# Which way does a titania-clad silicon ring drift?

## Question

A narrow silicon ring under a titania cladding has a resonance of order $m$ at vacuum wavelength $\lambda$. Its temperature drift $d\lambda/dT$ is known. One condition is then changed:

1. the circumference is doubled;
2. the cladding index falls faster with temperature;
3. the core is made narrower;
4. a longer working wavelength is chosen;
5. the core material is given dispersion;
6. the ring is fixed to a carrier that expands more.

For each change, predict the sign and size of the effect on the drift. Each change starts again from the same reference ring.

## The drift law

**Conventions.**

- $\lambda$ is the vacuum wavelength, and $m$ stays fixed while one resonance is followed.
- $L(T)$ is the geometric circumference, with $\alpha_L=(1/L)\,dL/dT$.
- $\partial n_\text{eff}/\partial T$ is taken at fixed $\lambda$. It contains the change of the material indexes and the change of the cross-section.
- The group index is $n_g=n_\text{eff}-\lambda\,\partial n_\text{eff}/\partial\lambda$.

**Derivation.** The resonance condition is

$$m\lambda=n_\text{eff}(\lambda,T)\,L(T).$$

Differentiate along the resonance:

$$m\frac{d\lambda}{dT}=L\left(\frac{\partial n_\text{eff}}{\partial\lambda}\frac{d\lambda}{dT}+\frac{\partial n_\text{eff}}{\partial T}\right)+n_\text{eff}L\,\alpha_L .$$

Insert $m=n_\text{eff}L/\lambda$, divide by $L$ and collect $d\lambda/dT$. Its factor is $n_g/\lambda$. For $n_g\neq0$,

$$\boxed{\frac{d\lambda}{dT}=\frac{\lambda}{n_g}\left(\frac{\partial n_\text{eff}}{\partial T}+n_\text{eff}\,\alpha_L\right)}$$

The moving resonance samples $n_\text{eff}$ at a moving wavelength. This feedback puts $n_g$ in the denominator.

## Model ring

**Premises.**

- The ring wall is a tall slab of width $w$ and index $n_1$, with cladding of index $n_2<n_1$ on both sides.
- The electric field is parallel to the side walls. The straight-slab value of $n_\text{eff}$ is used on the bend.
- Neither material has dispersion, until change 5.
- Circumference and width expand with the same coefficient $\alpha$, until change 6. Stress effects on the indexes are left out of the model.

**Data.**

| Quantity | Value | Status |
|---|---|---|
| $\lambda$ | 1550 nm | given |
| $w$ | 150 nm | given |
| $m$ | 1000 | given |
| $T$ | 293 K | given |
| $\alpha$ of silicon | 2.6 ppm/K | compiled value, Kaye and Laby Online (NPL) |
| $n_1$ | 3.48 | assumed |
| $n_2$ | 2.3 | assumed |
| $c_1=dn_1/dT$ | 1.8 × 10⁻⁴ per kelvin | assumed |
| $-c_2=-dn_2/dT$ | 2 × 10⁻⁴ per kelvin | assumed |

The optical parameters are assumed, so the drifts below belong to the model.

### Mode

With $k=2\pi/\lambda$ and $\beta=kn_\text{eff}$, the field obeys $E''+(k^2n^2-\beta^2)E=0$. In the core the even mode is a cosine; in the cladding it decays. Define

$$V=\frac{\pi w}{\lambda}\sqrt{n_1^2-n_2^2}.$$

Let $u$ be the phase of the cosine at the wall. Continuity of $E$ and $E'$ gives

$$u=V\cos u,\qquad v=u\tan u,\qquad b=\sin^2u,$$

$$n_\text{eff}^2=n_2^2+b\,(n_1^2-n_2^2).$$

Here $v$ is the decay constant times $w/2$. The reference ring has $V=$ 0.794, below $\pi/2$, so this is its single guided mode of the stated polarisation.

Integration of $E^2$ over the core and over all space gives the core fraction

$$\Gamma=\frac{v+b}{1+v}.$$

### Index slopes

Multiply the field equation by $E$ and integrate:

$$\beta^2=\frac{\int(k^2n^2E^2-E'^2)\,dx}{\int E^2\,dx}.$$

The right side is stationary under small changes of $E$ about the mode. A first-order change of $\beta^2$ therefore comes from the explicit change of $k^2n^2$. Two uses follow.

- **Temperature, at fixed $\lambda$ and $w$:** $n_\text{eff}\,\delta n_\text{eff}=\Gamma n_1\,\delta n_1+(1-\Gamma)n_2\,\delta n_2$.
- **Wavelength, without material dispersion:** since $n_g=d\beta/dk$, one has $n_\text{eff}n_g=\Gamma n_1^2+(1-\Gamma)n_2^2$.

The integral for $\beta^2$ also shows $n_\text{eff}^2<\Gamma n_1^2+(1-\Gamma)n_2^2$, because $\int E'^2dx>0$. Hence $n_g>n_\text{eff}$.

### Expansion of the width

At fixed material indexes, $n_\text{eff}$ depends on $w$ and $\lambda$ through $w/\lambda$. Thus

$$w\frac{\partial n_\text{eff}}{\partial w}=-\lambda\frac{\partial n_\text{eff}}{\partial\lambda}=n_g-n_\text{eff}.$$

The width adds $(n_g-n_\text{eff})\alpha$ to $\partial n_\text{eff}/\partial T$. The circumference adds $n_\text{eff}\alpha$ to the bracket of the drift law. The sum is $n_g\alpha$: uniform expansion shifts $\lambda$ by the fraction $\alpha$ per kelvin.

### Working formula

Define the weight

$$f=\frac{\Gamma n_1^2}{\Gamma n_1^2+(1-\Gamma)n_2^2}.$$

The drift law becomes

$$\frac1\lambda\frac{d\lambda}{dT}=\alpha+f\,\frac{c_1}{n_1}+(1-f)\,\frac{c_2}{n_2}.$$

The relative drift is $\alpha$ plus a weighted mean of the two relative index slopes. The core pulls the resonance to longer wavelength; the cladding pulls it back.

**Reference values.**

| $\Gamma$ | $f$ | $n_\text{eff}$ | $n_g$ | $d\lambda/dT$ |
|---|---|---|---|---|
| 0.562 | 0.746 | 2.78 | 3.29 | 0.0296 nm/K |

The three parts of the drift are:

- expansion: 0.00403 nm/K;
- core index: 0.0598 nm/K;
- cladding index: −0.0343 nm/K.

## Change 1: double the circumference

**Reasoning.** Double $L$ and $m$ together, so that $\lambda$ stays. The drift law contains the relative expansion $\alpha_L$ and not $L$ itself. The drift in nm/K does not change.

The mode spacing does. Treat $m$ as continuous in the resonance condition at fixed $T$:

$$\frac{d\lambda}{dm}=-\frac{\lambda^2}{n_gL}.$$

The linearised spacing $\Delta\lambda=\lambda^2/(n_gL)$ halves. Measured in mode spacings, the drift doubles.

**Calculation.** The reference circumference is $L=m\lambda/n_\text{eff}=$ 558 µm.

| Ring | $d\lambda/dT$ (nm/K) | $\Delta\lambda$ (nm) | drift in spacings per kelvin |
|---|---|---|---|
| $L$ | 0.0296 | 1.31 | 0.0226 |
| $2L$ | 0.0296 | 0.655 | 0.0452 |

The last column equals $(L/\lambda)(\partial n_\text{eff}/\partial T+n_\text{eff}\alpha_L)$. The group index has cancelled from it.

## Change 2: a cladding index that falls faster

**Reasoning.** Keep $n_2$ and make $c_2$ more negative. The mode at the reference temperature is the same, so $f$ is the same. The drift is then linear in $c_2$, and it falls:

$$\Delta\left(\frac{d\lambda}{dT}\right)=\lambda\,\frac{1-f}{n_2}\,\Delta c_2 .$$

The weight $1-f$ is smaller than the cladding fraction $1-\Gamma$ of $\int E^2dx$, because $n_2<n_1$. An estimate with $1-\Gamma$ in place of $1-f$ would overstate the effect.

**Calculation.** Let the assumed fall of the cladding index rise from 2 × 10⁻⁴ to 3 × 10⁻⁴ per kelvin.

- Change of drift: −0.0171 nm/K.
- New drift: 0.0124 nm/K, still positive.

The drift vanishes at

$$-c_2=\frac{n_2}{1-f}\left(\alpha+f\frac{c_1}{n_1}\right),$$

which is 3.73 × 10⁻⁴ per kelvin. A cladding index that falls faster than this reverses the drift.

## Change 3: a narrower core

**Reasoning.** Trim $L$ so that order $m$ stays at $\lambda$. A smaller $w$ lowers $V$. Follow the chain:

- $V=u/\cos u$ increases with $u$ for $0<u<\pi/2$, so $u$ falls.
- $v=u\tan u$ and $b=\sin^2u$ fall with $u$.
- $\Gamma=(v+b)/(1+v)$ increases with $v$ and with $b$, so $\Gamma$ falls.
- $f$ increases with $\Gamma$, so $f$ falls.

Weight moves from the positive slope $c_1/n_1$ to the negative slope $c_2/n_2$. The drift falls by

$$\Delta\left(\frac{d\lambda}{dT}\right)=\lambda\,\Delta f\left(\frac{c_1}{n_1}-\frac{c_2}{n_2}\right).$$

**Calculation.** Narrow the core from 150 nm to 120 nm.

- $f$ goes from 0.746 to 0.651.
- Change of drift: −0.0205 nm/K.
- New drift: 0.00912 nm/K.

**Where does the sign change?** Set the working formula to zero and multiply by $\Gamma n_1^2+(1-\Gamma)n_2^2$. With $s_i=n_ic_i+\alpha n_i^2$,

$$\Gamma s_1+(1-\Gamma)s_2=0,\qquad \Gamma_0=\frac{-s_2}{s_1-s_2}.$$

For the model, $\Gamma_0=$ 0.404. Solving $\Gamma(u)=\Gamma_0$ and then $V=u/\cos u$ gives $w_0=$ 110 nm. Below this width the resonance moves to shorter wavelength on heating.

How strongly does the drift depend on the core width? The plot shows $d\lambda/dT$ against $w$ at $\lambda=$ 1550 nm, with the material indexes, their temperature slopes and $\alpha$ held at their reference values. The curve rises through zero at $w_0$ and flattens towards wide cores, so the same error in width shifts the drift more in a narrow ring than in a wide one.

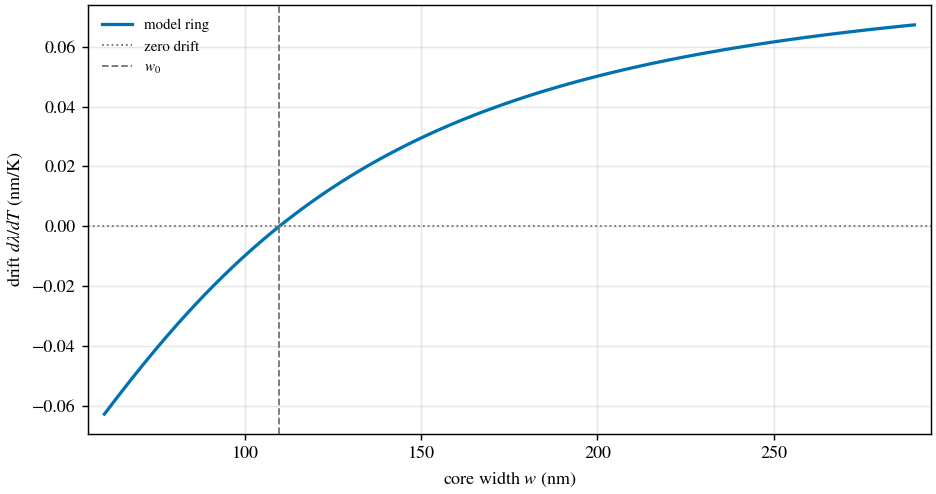

## Change 4: a longer working wavelength

**Reasoning.** Keep $w$, the indexes and their slopes. Two effects oppose each other.

- The prefactor $\lambda$ grows, which raises the drift.
- $V$ falls as $1/\lambda$, so $f$ falls by the chain of change 3. This lowers the relative drift.

The sign is set by the product of the two factors:

$$\frac{(d\lambda/dT)_\text{new}}{(d\lambda/dT)_\text{old}}=\frac{\lambda_\text{new}}{\lambda_\text{old}}\times\frac{\rho_\text{new}}{\rho_\text{old}},\qquad \rho=\frac1\lambda\frac{d\lambda}{dT}.$$

By the working formula, $\rho$ is $\alpha$ plus the difference between a core part $f\,c_1/n_1$ and a cladding part $(1-f)(-c_2)/n_2$. A fall of $f$ reduces the core part and enlarges the cladding part, so both lower the difference. Whether this fall of $\rho$ outweighs the growth of $\lambda$ must be calculated.

**Calculation.** Move from 1550 nm to 1600 nm.

- Wavelength factor: 1.03.
- Relative-drift factor: 0.909.
- New drift: 0.0278 nm/K, a change of −0.00182 nm/K.

The loss of confinement outweighs the longer wavelength in this ring.

## Change 5: dispersion in the core material

**Reasoning.** Let the core index keep its value $n_1$ at the working wavelength, but give the material a group index $N_1=n_1-\lambda\,dn_1/d\lambda$ larger than $n_1$.

All terms in the bracket of the drift law are taken at fixed $\lambda$. They do not change. The group index of the mode does:

$$n_g'=\frac{\Gamma n_1N_1+(1-\Gamma)n_2^2}{n_\text{eff}}>n_g .$$

The whole drift is multiplied by $n_g/n_g'$. It keeps its sign and loses size.

The expansion part shrinks too. It becomes $\lambda\alpha\,n_g/n_g'$, since scaling all lengths no longer scales $\lambda$ by the same factor when the material index depends on $\lambda$.

**Calculation.** Take an assumed $N_1=$ 4.0.

- Mode group index: from 3.29 to 3.65.
- New drift: 0.0266 nm/K.
- Change of drift: −0.00297 nm/K.

## Change 6: a carrier that expands more

**Reasoning.** Fix the ring to a carrier that imposes a larger $\alpha_L$ on the circumference. By premise the width keeps the expansion $\alpha$ of silicon. One term of the drift law changes:

$$\Delta\left(\frac{d\lambda}{dT}\right)=\lambda\,\frac{n_\text{eff}}{n_g}\,(\alpha_L-\alpha).$$

The sign is positive. The size is below $\lambda(\alpha_L-\alpha)$, because $n_\text{eff}<n_g$. A longer path at fixed width does not enlarge the whole structure: as $\lambda$ grows, $n_\text{eff}$ falls and holds the resonance back.

**Calculation.** Take an assumed $\alpha_L=$ 8 ppm/K.

- Estimate without the index ratio: 0.00837 nm/K.
- Change of drift from the law: 0.00707 nm/K.
- New drift: 0.0366 nm/K.

## Answers side by side

| Change | Sign of effect | New drift (nm/K) | Ratio to reference |
|---|---|---|---|
| none | – | 0.0296 | 1 |
| 1. circumference doubled | 0 | 0.0296 | 1 |
| 2. cladding index falls faster | − | 0.0124 | 0.421 |
| 3. narrower core | − | 0.00912 | 0.308 |
| 4. longer wavelength | − | 0.0278 | 0.938 |
| 5. core dispersion | − | 0.0266 | 0.900 |
| 6. larger carrier expansion | + | 0.0366 | 1.24 |

**Route to each sign.**

- Ask first whether the change enters the bracket, the group index or the prefactor $\lambda$.
- A change of $n_g$ at a fixed bracket rescales the drift and cannot reverse it while $n_g>0$.
- A reversal needs the bracket to pass through zero. In this model a faster-falling cladding index or a narrower core can bring that about.